# H₂⁺ without the volume factor: a wrong variational energy and its repair

## Conventions

Two nuclei $a$ and $b$, each of charge $Z$, are fixed at $z=-R/2$ and $z=+R/2$. One nonrelativistic electron moves in their field. Atomic units are used, with 1 hartree = 27.211 eV. The spheroidal coordinates are

$$\xi=\frac{r_a+r_b}{R}\ge 1,\qquad \eta=\frac{r_a-r_b}{R}\in[-1,1],$$

and the azimuth $\varphi$. Put $\rho=ZR$. On functions independent of $\varphi$, the electronic Hamiltonian $H=-\tfrac12\nabla^2-Z/r_a-Z/r_b$ acts as

$$H\psi=-\frac{2}{R^2}\,\frac{\mathcal L\psi+2\rho\xi\psi}{\xi^2-\eta^2},\qquad \mathcal L=\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta. \tag{1}$$

Write the electronic energy as $Z^2\varepsilon$. The binding energy, measured from a one-electron atom and a distant bare nucleus, is

$$D=-\frac{Z^2}{2}-\left(Z^2\varepsilon+\frac{Z^2}{R}\right). \tag{2}$$

All numbers refer to $\rho=2$. For H₂⁺ this means $Z=1$, $R=2$ and $D=-1-\varepsilon$.

## The attempt (wrong)

**Step 1.** Take the James function $\psi=e^{-\alpha\xi}(1+\beta\eta^2)$ with $\alpha>0$. From (1),

$$H\psi=-\frac{2e^{-\alpha\xi}}{R^2}\,\frac{u\,(1+\beta\eta^2)+2\beta(1-3\eta^2)}{\xi^2-\eta^2},\qquad u=\alpha^2(\xi^2-1)+2(\rho-\alpha)\xi. \tag{3}$$

**Step 2.** Form the energy by integrating over the coordinates:

$$Z^2\tilde\varepsilon=\frac{\iint\psi\,H\psi\;d\xi\,d\eta}{\iint\psi^2\,d\xi\,d\eta}.\qquad\textbf{(wrong)} \tag{4}$$

**Step 3.** The $\eta$ integrals are $J_n=\int_{-1}^1\eta^{2n}(\xi^2-\eta^2)^{-1}d\eta$. With $\Lambda=\ln[(\xi+1)/(\xi-1)]$,

$$J_0=\Lambda/\xi,\qquad J_1=\xi\Lambda-2,\qquad J_2=\xi^3\Lambda-2\xi^2-\tfrac23.$$

With $B_0=2+\tfrac43\beta+\tfrac25\beta^2$, the quotient (4) becomes

$$\tilde\varepsilon=-\frac{4\alpha}{\rho^2B_0}\int_1^\infty e^{-2\alpha(\xi-1)}\Big[uJ_0+2\beta(uJ_1+J_0-3J_1)+\beta^2(uJ_2+2J_1-6J_2)\Big]d\xi.$$

The logarithm at $\xi=1$ is integrable, so the result is finite.

**Step 4.** Numerical minimisation gives $\alpha$ = 0.802, $\beta$ = -0.024 and $\tilde\varepsilon$ = -1.3828. The **wrong answer** for H₂⁺ is $D$ = 10.42 eV.

## The symptom

A variational energy cannot lie below the ground-state energy $E_0$. This one lies below a lower bound on $E_0$.

The ground state $\psi_0$ is positive. Let $\chi$ be a positive function in the domain of $H$. Since $H$ is Hermitian,

$$E_0\int\psi_0\chi\,dV=\int\psi_0\chi\,\frac{H\chi}{\chi}\,dV.$$

Thus $E_0$ is a mean of $H\chi/\chi$ with positive weight, and $E_0\ge\inf(H\chi/\chi)$. No integral has to be evaluated, so this test is independent of any error in the integration.

For $\rho=2$ choose $\chi=\exp(-\tfrac43\xi+\tfrac13\eta^2)$. Then

$$\frac{\mathcal L\chi}{\chi}+4\xi=\tfrac{16}{9}(\xi^2-1)+\tfrac43(\xi-1)+(1-\eta^2)\left(2+\tfrac49\eta^2\right).$$

Insert this in (1) and complete the squares:

$$\frac{H\chi}{Z^2\chi}=-\frac{11}{9}+\frac{\tfrac13(\xi-1)^2+\tfrac29(1-\eta^2)^2}{\xi^2-\eta^2}\ge-\frac{11}{9}.$$

Every true expectation value at $\rho=2$ therefore obeys

$$\varepsilon\ge-\tfrac{11}{9}. \tag{5}$$

For H₂⁺ at $R=2$ this reads $D\le\tfrac29$ hartree = 6.05 eV. The attempt exceeds that ceiling by 4.37 eV. A poor trial function raises the energy, so the fault lies in the quotient.

## The faulty line

Equation (4) treats $d\xi\,d\eta\,d\varphi$ as the volume element. The cylindrical coordinates are $s=\tfrac R2\sqrt{(\xi^2-1)(1-\eta^2)}$ and $z=\tfrac R2\xi\eta$, so

$$dV=s\left|\frac{\partial(s,z)}{\partial(\xi,\eta)}\right|d\xi\,d\eta\,d\varphi=\left(\frac R2\right)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi. \tag{6}$$

The constant $(R/2)^3$ cancels from an energy quotient. The factor $\xi^2-\eta^2=4r_ar_b/R^2$ does not.

The true energy is the mean of the local energy $H\psi/\psi$ with weight $\psi^2\,dV$. Equation (4) uses the weight $\psi^2\,dV/(r_ar_b)$, which overcounts the neighbourhood of each nucleus. There (3) gives

$$\frac{H\psi}{\psi}\simeq-\frac{\delta}{R\,r_a}\quad(r_a\to0),\qquad \delta=\rho-\alpha-\frac{2\beta}{1+\beta}.$$

The parameters of Step 4 have $\delta$ = 1.25. The minimisation has picked a function whose local energy tends to $-\infty$ where the false weight diverges.

## The mended derivation

The factor in (6) cancels the denominator in (1). Integrate by parts. The boundary terms vanish because $\xi^2-1$ and $1-\eta^2$ vanish at the finite limits and $\psi$ decays exponentially. For real $\psi$,

$$\varepsilon=\frac{2}{\rho^2}\,\frac{\iint\left[(\xi^2-1)(\partial_\xi\psi)^2+(1-\eta^2)(\partial_\eta\psi)^2-2\rho\xi\psi^2\right]d\xi\,d\eta}{\iint(\xi^2-\eta^2)\,\psi^2\,d\xi\,d\eta}. \tag{7}$$

For $\psi=e^{-\alpha\xi}Y(\eta)$ each term factorises. The moments $A_n=\int_1^\infty\xi^ne^{-2\alpha\xi}d\xi$ satisfy

$$\frac{A_1}{A_0}=1+\frac1{2\alpha},\qquad \frac{A_2}{A_0}=1+\frac1\alpha+\frac1{2\alpha^2}.$$

Define, on $-1\le\eta\le1$,

$$B_0=\int Y^2d\eta,\qquad B_2=\int\eta^2Y^2d\eta,\qquad C=\int(1-\eta^2)\,Y'^2\,d\eta.$$

The upper integral in (7) is $\alpha^2(A_2-A_0)B_0+A_0C-2\rho A_1B_0$, and the lower is $A_2B_0-A_0B_2$. Divide both by $A_0B_0$:

$$\boxed{\;\varepsilon=\frac{2}{\rho^2}\;\frac{\alpha+\frac12+C/B_0-2\rho-\rho/\alpha}{1+1/\alpha+1/(2\alpha^2)-B_2/B_0}\;} \tag{8}$$

**James**, $Y=1+\beta\eta^2$:

$$B_0=2+\tfrac43\beta+\tfrac25\beta^2,\qquad B_2=\tfrac23+\tfrac45\beta+\tfrac27\beta^2,\qquad C=\tfrac{16}{15}\beta^2.$$

**Guillemin–Zener**, $Y=\cosh\beta\eta$:

$$B_0=1+\frac{\sinh2\beta}{2\beta},\qquad B_2=\frac13+\frac{\sinh2\beta}{2\beta}-\frac{\cosh2\beta}{2\beta^2}+\frac{\sinh2\beta}{4\beta^3},$$

$$C=\beta^2\left(B_0-B_2-\tfrac43\right).$$

**Dickinson**, taken here with one exponent for the 1s and 2pσ orbitals. Add the polarised atomic orbitals $(1+\lambda z_a)e^{-\zeta r_a}$ and $(1+\lambda z_b)e^{-\zeta r_b}$, where $z_{a,b}=\tfrac R2(1\pm\xi\eta)$ is measured towards the other nucleus. With $\alpha=\zeta R/2$ and $\beta=\lambda R/(2+\lambda R)$, the sum is proportional to

$$\psi=e^{-\alpha\xi}\left(\cosh\alpha\eta-\beta\,\xi\eta\,\sinh\alpha\eta\right).$$

For $\beta\ne0$ this is not a product, so it goes into (7) directly.

Minimising each energy over $\alpha$ and $\beta$ at $\rho=2$ gives:

| Function | $\alpha$ | $\beta$ | $\varepsilon$ | $D$ of H₂⁺ (eV) |
|---|---|---|---|---|
| Dickinson | 1.255 | 0.168 | -1.09980 | 2.716 |
| James | 1.354 | 0.448 | -1.10239 | 2.786 |
| Guillemin–Zener | 1.354 | 0.919 | -1.10244 | 2.788 |

All three respect (5). By the variational principle, each $D$ is a lower bound on the true binding energy at $R=2$, and hence on the well depth $D_e$, the maximum of that energy over $R$.

The step from the wrong quotient (4) to the true quotient (8) is shown for the James function by plotting $D$ of H₂⁺ against $\alpha$ at $R=2$, with $\beta$ fixed at the value -0.024 of Step 4 or at the true optimum 0.448. The true curves stay below the ceiling of 6.05 eV set by (5), whereas the wrong quotient breaks through it and reaches 10.42 eV at $\alpha$ = 0.802, where the true $D$ of the same function is negative. At the true optimum, $\alpha$ = 1.354, the two quotients differ by only 0.14 eV.

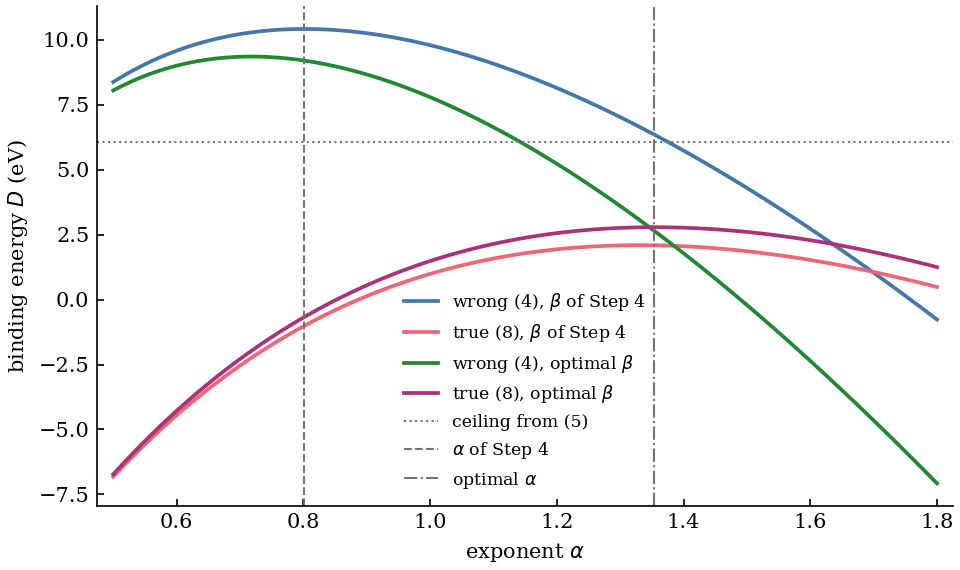

## Size of the error

Both quotients are evaluated below for the James function, at both sets of parameters. The entries are $D$ for H₂⁺ in eV.

| Parameters | Wrong quotient (4) | True quotient (8) |
|---|---|---|
| Minimum of (4) | 10.42 | -1.01 |
| Minimum of (8) | 2.64 | 2.79 |

- The attempt overstates the James binding energy by 7.63 eV, a factor of 3.7.
- The function it selects has a negative true $D$. Its energy lies above that of H + H⁺.
- At the true James optimum $\delta$ is 0.027, and the wrong quotient passes test (5). For an eigenfunction the local energy is constant and both weights give the same mean, so a trial run of (4) on an eigenfunction cannot reveal the slip.
- At fixed $\rho$, neither $\tilde\varepsilon$ nor $\varepsilon$ depends on $Z$. By (2), the error in $D$ at $R=2/Z$ is $Z^2(\varepsilon-\tilde\varepsilon)$, which is 0.280 $Z^2$ hartree. For $Z=2$ and $R=1$ it is 30.5 eV.